## Isotherm and adiabat bounds on thermal resistance

**Premises and conventions.** A connected solid body conducts heat in the steady state without internal sources. Its conductivity $k(\mathbf r)$ is isotropic, positive, piecewise smooth and independent of temperature. The hot end $S_h$ is held at temperature $\Delta T>0$ and the cold end $S_c$ at $0$. The remaining surface $S_a$ is insulated. The heat flux is $\mathbf q=-k\nabla T$, with $\nabla\cdot\mathbf q=0$. At internal interfaces $T$ and the normal component of $\mathbf q$ are continuous, so contact resistance is excluded. The unit normal $\mathbf n$ points out of the body, $Q$ is the heat per unit time that enters at $S_h$ and leaves at $S_c$, and

$$R=\frac{\Delta T}{Q}.$$

### Problem 1: the temperature principle

Let $\theta$ be any continuous, piecewise smooth function with $\theta=\Delta T$ on $S_h$ and $\theta=0$ on $S_c$. Show that

$$D[\theta]\equiv\int k\,|\nabla\theta|^2\,dV\;\ge\;\frac{\Delta T^2}{R}.$$

**Solution.** Write $\theta=T+\eta$, so that $\eta=0$ on both ends. Then

$$D[\theta]=D[T]+D[\eta]-2\int\mathbf q\cdot\nabla\eta\,dV .$$

Since $\nabla\cdot\mathbf q=0$, the divergence theorem turns the last integral into $\oint\eta\,\mathbf q\cdot\mathbf n\,dS$. Contributions from internal interfaces cancel because $\eta$ and the normal flux are continuous there. The outer surface gives zero, because $\eta=0$ on the ends and $\mathbf q\cdot\mathbf n=0$ on $S_a$.

The same theorem gives the first term. With $\int_{S_h}\mathbf q\cdot\mathbf n\,dS=-Q$,

$$D[T]=-\int\mathbf q\cdot\nabla T\,dV=-\oint T\,\mathbf q\cdot\mathbf n\,dS=Q\,\Delta T=\frac{\Delta T^2}{R}.$$

Hence $D[\theta]=\Delta T^2/R+D[\eta]$, and $D[\eta]\ge0$ proves the claim.

### Problem 2: the flux principle

Let $\mathbf j$ be any piecewise smooth field with $\nabla\cdot\mathbf j=0$, a continuous normal component at every internal surface, and $\mathbf j\cdot\mathbf n=0$ on $S_a$. Let it carry the same total $Q$ from $S_h$ to $S_c$. Show that

$$E[\mathbf j]\equiv\int\frac{|\mathbf j|^2}{k}\,dV\;\ge\;Q^2R .$$

**Solution.** Write $\mathbf j=\mathbf q+\mathbf u$. The field $\mathbf u$ is free of divergence, does not cross $S_a$, and carries no net heat through either end. The cross term is

$$2\int\frac{\mathbf q\cdot\mathbf u}{k}\,dV=-2\int\nabla T\cdot\mathbf u\,dV=-2\oint T\,\mathbf u\cdot\mathbf n\,dS=-2\Delta T\int_{S_h}\mathbf u\cdot\mathbf n\,dS=0 .$$

Moreover $E[\mathbf q]=D[T]=Q\,\Delta T=Q^2R$. Therefore $E[\mathbf j]=Q^2R+E[\mathbf u]\ge Q^2R$.

### Problem 3: inserting sheets

Two modified bodies are made from the original one by inserting sheets of zero thickness.

- In the first, the sheets conduct perfectly. Each takes a single temperature, which is not prescribed, and none touches an end. The resistance becomes $R_{\rm iso}$.
- In the second, the sheets insulate perfectly, and they leave a conducting path between the ends. The resistance becomes $R_{\rm ad}$.

Show that $R_{\rm iso}\le R\le R_{\rm ad}$, and find when equality holds.

**Solution.** *Conducting sheets.* The temperature $T_{\rm iso}$ of the first body is continuous and has the right end values, so it is admissible in Problem 1. Its flux may jump across a sheet, because heat can run along the sheet. In the steady state, however, the net heat received by each sheet is zero. As the sheet has one temperature, its surface terms in the divergence theorem add up to that temperature times zero. Thus $D[T_{\rm iso}]=\Delta T^2/R_{\rm iso}$, and Problem 1 gives

$$\frac{\Delta T^2}{R_{\rm iso}}\ge\frac{\Delta T^2}{R}\quad\Longrightarrow\quad R_{\rm iso}\le R .$$

*Insulating sheets.* Let $\mathbf q_{\rm ad}$ be the flux in the second body when it carries $Q$. Its normal component vanishes on both faces of every sheet and is therefore continuous, so $\mathbf q_{\rm ad}$ is admissible in Problem 2. The temperature may jump across a sheet, but the surface terms there contain the vanishing normal flux. Thus $E[\mathbf q_{\rm ad}]=Q^2R_{\rm ad}$, and Problem 2 gives $R\le R_{\rm ad}$.

*Equality.* $R_{\rm iso}=R$ requires $D[\eta]=0$, hence $\eta=0$ and $T_{\rm iso}=T$: the conducting sheets lie on isotherms of the original body. $R_{\rm ad}=R$ requires $\mathbf u=0$: the insulating sheets lie on surfaces that the original flux does not cross. Conversely, sheets placed in these ways leave the original field a solution, and the resistance is unchanged.

### Problem 4: a block with plane ends

A block of cross-section $A$ fills $0<z<d$. Its ends are the planes $z=0$ (hot) and $z=d$ (cold), and its vertical sides are insulated. Derive explicit bounds for a given $k(x,y,z)$.

**Solution.** Define

$$K(z)=\int_A k\,dx\,dy,\qquad r(x,y)=\int_0^d\frac{dz}{k}.$$

With a conducting sheet at every height, a slab $dz$ has resistance $dz/K$, and the slabs are in series. With vertical insulating walls around every filament, a filament has conductance $dx\,dy/r$, and the filaments are in parallel. This gives

$$R_{\rm iso}=\int_0^d\frac{dz}{K(z)},\qquad \frac1{R_{\rm ad}}=\int_A\frac{dx\,dy}{r(x,y)} .$$

The corresponding trial fields confirm the bounds without a limit of infinitely many sheets. Take $\theta(z)$ with $\theta'=-\Delta T/(K R_{\rm iso})$. It falls from $\Delta T$ to $0$, and

$$D[\theta]=\int_0^dK\,\theta'^2\,dz=\frac{\Delta T^2}{R_{\rm iso}} .$$

Take $\mathbf j=\hat{\mathbf z}\,Q R_{\rm ad}/r(x,y)$. It is free of divergence, carries $Q$, and gives

$$E[\mathbf j]=\int_A r\,j^2\,dx\,dy=Q^2R_{\rm ad}.$$

Problems 1 and 2 then yield $R_{\rm iso}\le R\le R_{\rm ad}$.

### Problem 5: a copper via array in a silicon dioxide layer

Consider a model of such an array. An oxide layer of thickness $d=$ 500 nm contains $N=$ 10000 square vias of side $w=$ 100 nm at pitch $p=$ 200 nm. The vias stand on the hot plane $z=0$ and have height $h=$ 400 nm, so an oxide cap of thickness $d-h$ separates them from the cold plane $z=d$. The array has area $A=Np^2$ and insulated outer sides. The assumed conductivities are $k_v=$ 300 W/(m K) for the vias and $k_o=$ 1.5 W/(m K) for the oxide. Bound the resistance, and the temperature drop at a heat load of $Q=$ 1 mW.

**Solution.** The vias fill the area fraction $f=w^2/p^2=$ 0.250. For $z<h$, $K=A[fk_v+(1-f)k_o]$; above, $K=Ak_o$. Over a via, $r=h/k_v+(d-h)/k_o$; elsewhere, $r=d/k_o$. Problem 4 gives

$$R_{\rm iso}=\frac1A\left[\frac{h}{fk_v+(1-f)k_o}+\frac{d-h}{k_o}\right],$$

$$\frac1{R_{\rm ad}}=A\left[\frac{f}{h/k_v+(d-h)/k_o}+\frac{(1-f)k_o}{d}\right].$$

One conducting sheet at $z=h$ already produces $R_{\rm iso}$: on each side of it, a temperature linear in $z$ satisfies all conditions. Likewise, insulating the side walls of the vias and continuing these walls through the cap produces $R_{\rm ad}$.

| Quantity | Lower bound | Upper bound |
|---|---|---|
| $R$ (K/W) | 180 | 422 |
| $\Delta T=QR$ (K) | 0.180 | 0.422 |

The midpoint estimate is $R=$ 301 K/W, and its error in this model cannot exceed half the gap, 121 K/W.

Three consequences follow.

1. **The cap sets a floor.** The first term of $R_{\rm iso}$ is positive, so $R>(d-h)/(k_oA)=$ 167 K/W for every finite $k_v$. Better metal cannot lower the resistance beneath this value.
2. **The vias have a guaranteed benefit.** Without them the layer has resistance $d/(k_oA)=$ 833 K/W. The upper bound shows that the vias reduce it to at most 0.506 times that value.
3. **The arrangement does not enter the bounds.** They contain the vias through $f$, $h$ and $k_v$. Moving the vias sideways without overlap, or changing their cross-sectional shape at fixed total area, leaves both bounds unchanged.

For $h\to d$ the cap vanishes and both bounds become

$$R=\frac{d}{A\,[fk_v+(1-f)k_o]},$$

the parallel resistance of vias and oxide that cross the whole layer.

The two bounds meet at $h=0$ and at $h=d$ and separate in between: the lower one falls linearly with the via height, while the upper one stays high and drops steeply only when the cap becomes thin. Both are plotted against $h$ at fixed layer thickness $d=$ 500 nm, with the area, the area fraction $f$ and the two conductivities as above. The vertical line marks the array considered here, $h=$ 400 nm.

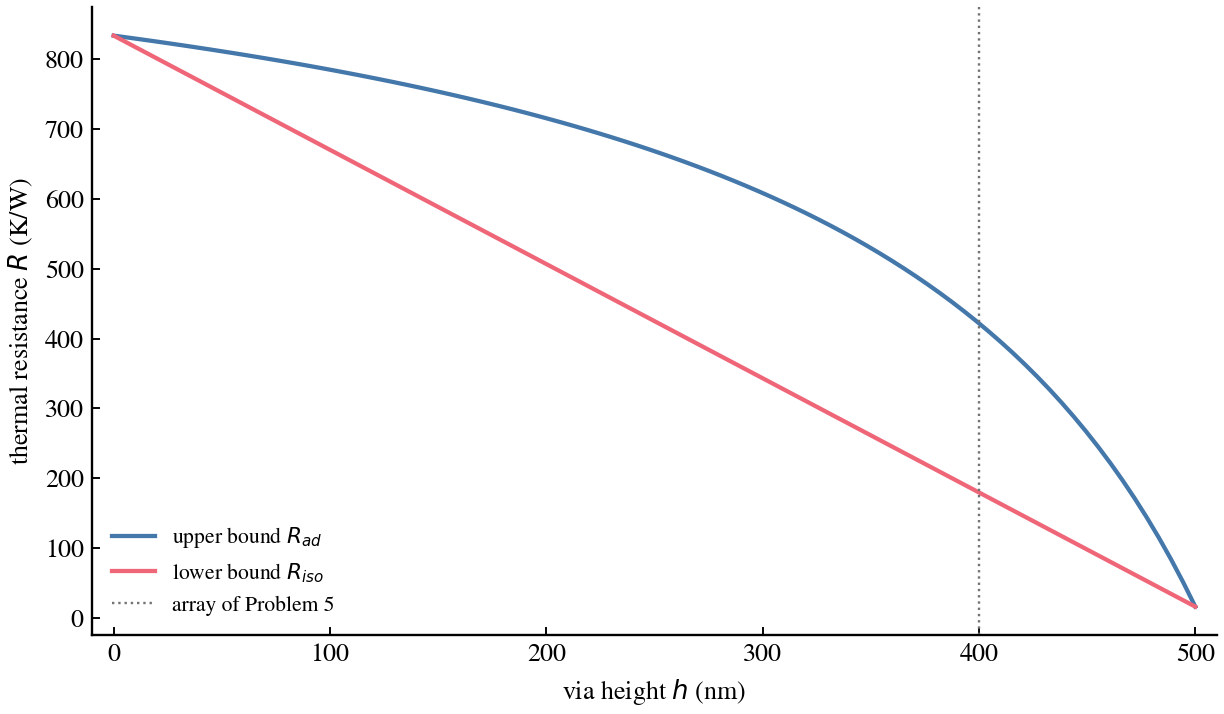

